Dear colleague,

In the easy-axis model below, with an anisotropy field much smaller than the exchange field, the resonance linewidth of an antiferromagnetic insulator on platinum is proportional to the damping multiplied by the exchange field. An analysis with the formula for a ferromagnet with circular precession therefore returns too large a damping. Here is the derivation, from the equations of motion to the thickness dependence that platinum produces.

## Premises and conventions

Two sublattices have equal magnetisation $M$ and directions $\mathbf m_1,\mathbf m_2$ of unit length. The easy axis is $z$, there is no static applied field, and each sublattice precesses uniformly. The energy density is

$$W=MB_E\,\mathbf m_1\cdot\mathbf m_2-\tfrac12 MB_A\left(m_{1z}^2+m_{2z}^2\right),\qquad B_E,B_A>0 .$$

The field on sublattice $i$ is $\mathbf B_i=-M^{-1}\partial W/\partial\mathbf m_i$, hence

$$\mathbf B_1=-B_E\mathbf m_2+B_Am_{1z}\hat{\mathbf z},\qquad \mathbf B_2=-B_E\mathbf m_1+B_Am_{2z}\hat{\mathbf z}.$$

With $\gamma>0$ and the same Gilbert damping $\alpha$ on both sublattices,

$$\dot{\mathbf m}_i=-\gamma\,\mathbf m_i\times\mathbf B_i+\alpha\,\mathbf m_i\times\dot{\mathbf m}_i. \tag{1}$$

By linewidth $\Delta\omega$ I mean the full width at half maximum, in angular frequency, of the power absorbed from a drive of fixed amplitude. The quality factor is $Q=\omega_r/\Delta\omega$, with $\omega_r$ the resonance angular frequency.

## Linear equations

Take small deviations from $\mathbf m_1=\hat{\mathbf z}$, $\mathbf m_2=-\hat{\mathbf z}$. The $z$ components change in second order, so to first order $\mathbf m_1=(x_1,y_1,1)$ and $\mathbf m_2=(x_2,y_2,-1)$. Write $B_s=B_E+B_A$. The transverse components of the first torque are

$$(\mathbf m_1\times\mathbf B_1)_x=B_sy_1+B_Ey_2,\qquad(\mathbf m_1\times\mathbf B_1)_y=-B_sx_1-B_Ex_2 .$$

For the second sublattice the signs are reversed and the labels 1 and 2 exchanged. The damping term has transverse components $\alpha(-\dot y_1,\dot x_1)$ on sublattice 1 and $\alpha(\dot y_2,-\dot x_2)$ on sublattice 2. With $\psi_i=x_i+iy_i$, equation (1) becomes

$$\dot\psi_1=i\gamma(B_s\psi_1+B_E\psi_2)+i\alpha\dot\psi_1,\qquad
\dot\psi_2=-i\gamma(B_s\psi_2+B_E\psi_1)-i\alpha\dot\psi_2 .$$

Now add a weak transverse field rotating in the plane, $b_x+ib_y=b\,e^{i\omega t}$. It contributes $-i\gamma be^{i\omega t}$ to the first equation and $+i\gamma be^{i\omega t}$ to the second. For a response $\psi_i\propto e^{i\omega t}$, the amplitudes obey

$$\begin{pmatrix}\omega(1-i\alpha)-\gamma B_s&-\gamma B_E\\ \gamma B_E&\omega(1+i\alpha)+\gamma B_s\end{pmatrix}\begin{pmatrix}\psi_1\\ \psi_2\end{pmatrix}=\gamma b\begin{pmatrix}-1\\1\end{pmatrix}. \tag{2}$$

## Free oscillation

Without drive, a nonzero solution requires the determinant $D(\omega)$ to vanish. Multiplying out and using $B_s^2-B_E^2=B_A(2B_E+B_A)$ gives

$$D(\omega)=(1+\alpha^2)\omega^2-2i\alpha\gamma B_s\,\omega-\omega_0^2,\qquad \omega_0=\gamma\sqrt{B_A(2B_E+B_A)} . \tag{3}$$

The quadratic formula yields the roots $\omega=\pm\omega_r+i\Gamma$, where

$$\Gamma=\frac{\alpha\gamma(B_E+B_A)}{1+\alpha^2},\qquad
\omega_r=\frac{\sqrt{\omega_0^2-\alpha^2\gamma^2B_E^2}}{1+\alpha^2}. \tag{4}$$

For the square root I used $(1+\alpha^2)\omega_0^2-\alpha^2\gamma^2B_s^2=\omega_0^2-\alpha^2\gamma^2B_E^2$. The amplitude decays as $e^{-\Gamma t}$. It oscillates while it decays if $\alpha B_E<\sqrt{B_A(2B_E+B_A)}$. For a narrow line I require the stronger condition

$$\alpha(B_E+B_A)\ll\sqrt{B_A(2B_E+B_A)} . \tag{5}$$

The right side is smaller than $B_E+B_A$, so (5) implies $\alpha\ll1$. The converse fails: for $B_A\ll B_E$, condition (5) reads $\alpha\ll\sqrt{2B_A/B_E}$, and this bound is itself small.

## From decay rate to linewidth

Inverting the matrix in (2) and adding the two amplitudes gives the response of the total moment,

$$\chi=\frac{\psi_1+\psi_2}{b}=\frac{2\gamma(\gamma B_A+i\alpha\omega)}{\omega_0^2-(1+\alpha^2)\omega^2+2i\alpha\gamma B_s\omega}.$$

The mean absorbed power density is the mean of $M\mathbf b\cdot(\dot{\mathbf m}_1+\dot{\mathbf m}_2)$, which equals $-M\omega|b|^2\,\mathrm{Im}\,\chi$. To take the imaginary part, multiply numerator and denominator by the conjugate of the denominator and use $\omega_0^2-2\gamma^2B_AB_s=-\gamma^2B_A^2$:

$$P(\omega)=2\alpha\gamma M|b|^2\,\frac{\omega^2\left[\gamma^2B_A^2+(1+\alpha^2)\omega^2\right]}{|D(\omega)|^2}. \tag{6}$$

The roots (4) factor the denominator:

$$|D(\omega)|^2=(1+\alpha^2)^2\left[(\omega-\omega_r)^2+\Gamma^2\right]\left[(\omega+\omega_r)^2+\Gamma^2\right].$$

Under (5), $\Gamma\ll\omega_r$. Within a few $\Gamma$ of $\omega_r$, the first bracket changes by a factor of order one. All other frequency-dependent factors in (6) change by relative amounts of order $\Gamma/\omega_r$. To leading order the line is therefore a Lorentzian, which falls to half its maximum at $\omega-\omega_r=\pm\Gamma$. Its full width is $2\Gamma$. Dropping $\alpha^2$ against 1 and the damping shift of $\omega_r$,

$$\boxed{\;\Delta\omega=2\alpha\gamma(B_E+B_A),\qquad Q=\frac{\sqrt{B_A(2B_E+B_A)}}{2\alpha(B_E+B_A)}\;} \tag{7}$$

For $B_A\ll B_E$ these become

$$\Delta\omega\simeq2\alpha\gamma B_E,\qquad Q\simeq\frac1\alpha\sqrt{\frac{B_A}{2B_E}},\qquad \alpha\ll\sqrt{\frac{2B_A}{B_E}} . \tag{8}$$

## Why exchange enters the width

An energy balance gives the same width and shows its origin. Take the scalar product of (1) with $\mathbf B_i$, and separately with $\dot{\mathbf m}_i$. The two results combine to $\mathbf B_i\cdot\dot{\mathbf m}_i=(\alpha/\gamma)|\dot{\mathbf m}_i|^2$. Without drive, the energy therefore falls at the rate

$$-\dot W=M\sum_i\mathbf B_i\cdot\dot{\mathbf m}_i=\frac{\alpha M}{\gamma}\,\omega_0^2\left(|\psi_1|^2+|\psi_2|^2\right),$$

where the last form holds to first order in $\alpha$ for the mode at $+\omega_0$. The energy stored in that mode, measured from the ground state, is to second order in the amplitudes

$$W_2=M\left[\tfrac12B_s\left(|\psi_1|^2+|\psi_2|^2\right)+B_E\,\mathrm{Re}(\psi_1^*\psi_2)\right]=\frac{M\omega_0}{2\gamma}\left(|\psi_1|^2-|\psi_2|^2\right).$$

The second equality follows from the undamped, undriven equations $\omega_0\psi_1=\gamma(B_s\psi_1+B_E\psi_2)$ and $-\omega_0\psi_2=\gamma(B_s\psi_2+B_E\psi_1)$, multiplied by $\psi_1^*$ and $\psi_2^*$ and added. The first of them also gives $\psi_2=-r\psi_1$ with $r=(\gamma B_s-\omega_0)/(\gamma B_E)$. Hence

$$\frac{-\dot W}{W_2}=2\alpha\omega_0\,\frac{1+r^2}{1-r^2}=2\alpha\omega_0\,\frac{\gamma B_s}{\omega_0}=2\alpha\gamma(B_E+B_A)=\Delta\omega .$$

The losses of the two sublattices add, while their contributions to the stored energy at given frequency subtract. For $B_A\ll B_E$ the ratio $r$ approaches 1, and the difference becomes small compared with the sum.

Setting $B_E=0$ in (7) decouples the sublattices and gives the relations of a ferromagnet with circular precession, $\Delta\omega=2\alpha\omega_0$ and $Q=1/(2\alpha)$. At equal $\alpha$ and equal $\omega_0$, exchange thus broadens the line by the factor

$$K=\frac{B_E+B_A}{\sqrt{B_A(2B_E+B_A)}}\simeq\sqrt{\frac{B_E}{2B_A}}\quad(B_A\ll B_E). \tag{9}$$

## What platinum adds

Let the insulator have thickness $d$ and one interface with platinum. I take three premises for spin pumping:

- Each sublattice emits the spin current per area $\mathbf I_i=(\hbar g/4\pi)\,\mathbf m_i\times\dot{\mathbf m}_i$, with the same real spin-mixing conductance per area $g$.
- There are no terms that mix the sublattices.
- Platinum returns none of the emitted spin.

The angular momentum of a sublattice per area is $-(Md/\gamma)\mathbf m_i$. Its loss at the rate $\mathbf I_i$ adds $\gamma\mathbf I_i/(Md)$ to $\dot{\mathbf m}_i$. This has the form of the damping term in (1), so

$$\alpha=\alpha_0+\alpha_{\rm sp},\qquad \alpha_{\rm sp}=\frac{\gamma\hbar g}{4\pi Md}, \tag{10}$$

where $\alpha_0$ is the damping without platinum. Inserting (10) in (7),

$$\Delta\omega=2\gamma(B_E+B_A)\,\alpha_0+\frac{\gamma^2\hbar g\,(B_E+B_A)}{2\pi M}\,\frac1d . \tag{11}$$

If $\alpha_0$, $g$, $M$ and the two fields do not depend on $d$, a plot of $\Delta\omega$ against $1/d$ is a straight line. Its intercept gives $\alpha_0$ and its slope gives $g$, once $M$, $\gamma$ and the two fields are known.

## A numerical illustration

Consider a model antiferromagnetic insulator of thickness 5 nm on platinum. The following parameters are assumed, so the results belong to the model. Platinum enters through $g$.

| Assumed parameter | Value |
|---|---|
| exchange field $B_E$ | 50 T |
| anisotropy field $B_A$ | 1 T |
| $g$-factor in $\gamma=g_L\mu_B/\hbar$ | 2 |
| sublattice magnetisation $M$ | 3 × 10⁵ A/m |
| damping without platinum $\alpha_0$ | 0.0005 |
| spin-mixing conductance $g$ | 3 × 10¹⁸ m⁻² |

Equation (3) gives the resonance frequency $\omega_0/2\pi$ = 281 GHz. Equation (10) gives $\alpha_{\rm sp}$ = 0.00295 and a total damping $\alpha$ = 0.00345. The ratio of the left to the right side of (5) is 0.0175, so the narrow-line condition is met.

From (7), the linewidth rises from $\Delta\omega/2\pi$ = 1.43 GHz without platinum to 9.86 GHz with it. The quality factor falls from 197 to 28.5. The short form (8) gives 29.0 with platinum, which is 1.5 percent above the value from (7). As a check on the Lorentzian step, the half-maximum points of the full expression (6) lie 9.87 GHz apart.

The broadening factor (9) is $K$ = 5.07. If you divided this linewidth by $2\omega_0$, as for such a ferromagnet, you would report a damping of 0.0175 instead of 0.00345. Dividing by $2\gamma(B_E+B_A)$ recovers the damping that was put in.

How far apart are the two linewidth formulas as the exchange field grows? The plot shows $\Delta\omega/2\pi$ from (7) and from the ferromagnet relation $2\alpha\omega_0$, both against $B_E$, with $B_A$ = 1 T, $g_L$ = 2 and the total damping $\alpha$ = 0.00345 held fixed. The curves meet at $B_E=0$; from there the antiferromagnetic linewidth rises along a straight line, while the ferromagnet relation, evaluated at the same resonance frequency, falls further and further below it.

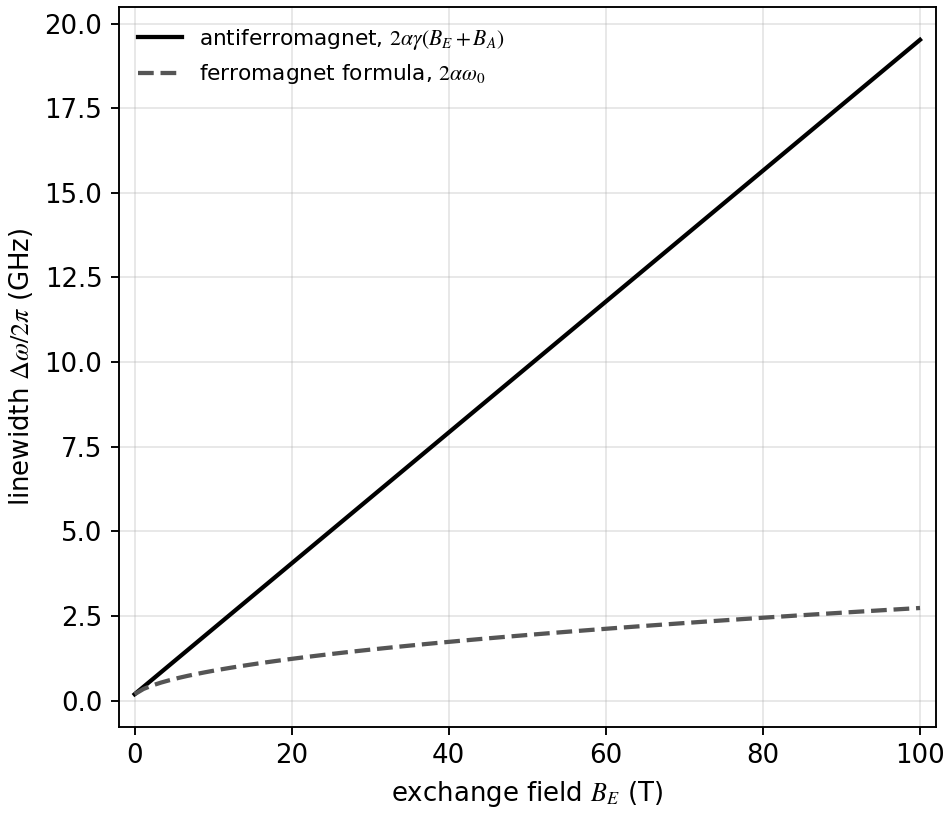

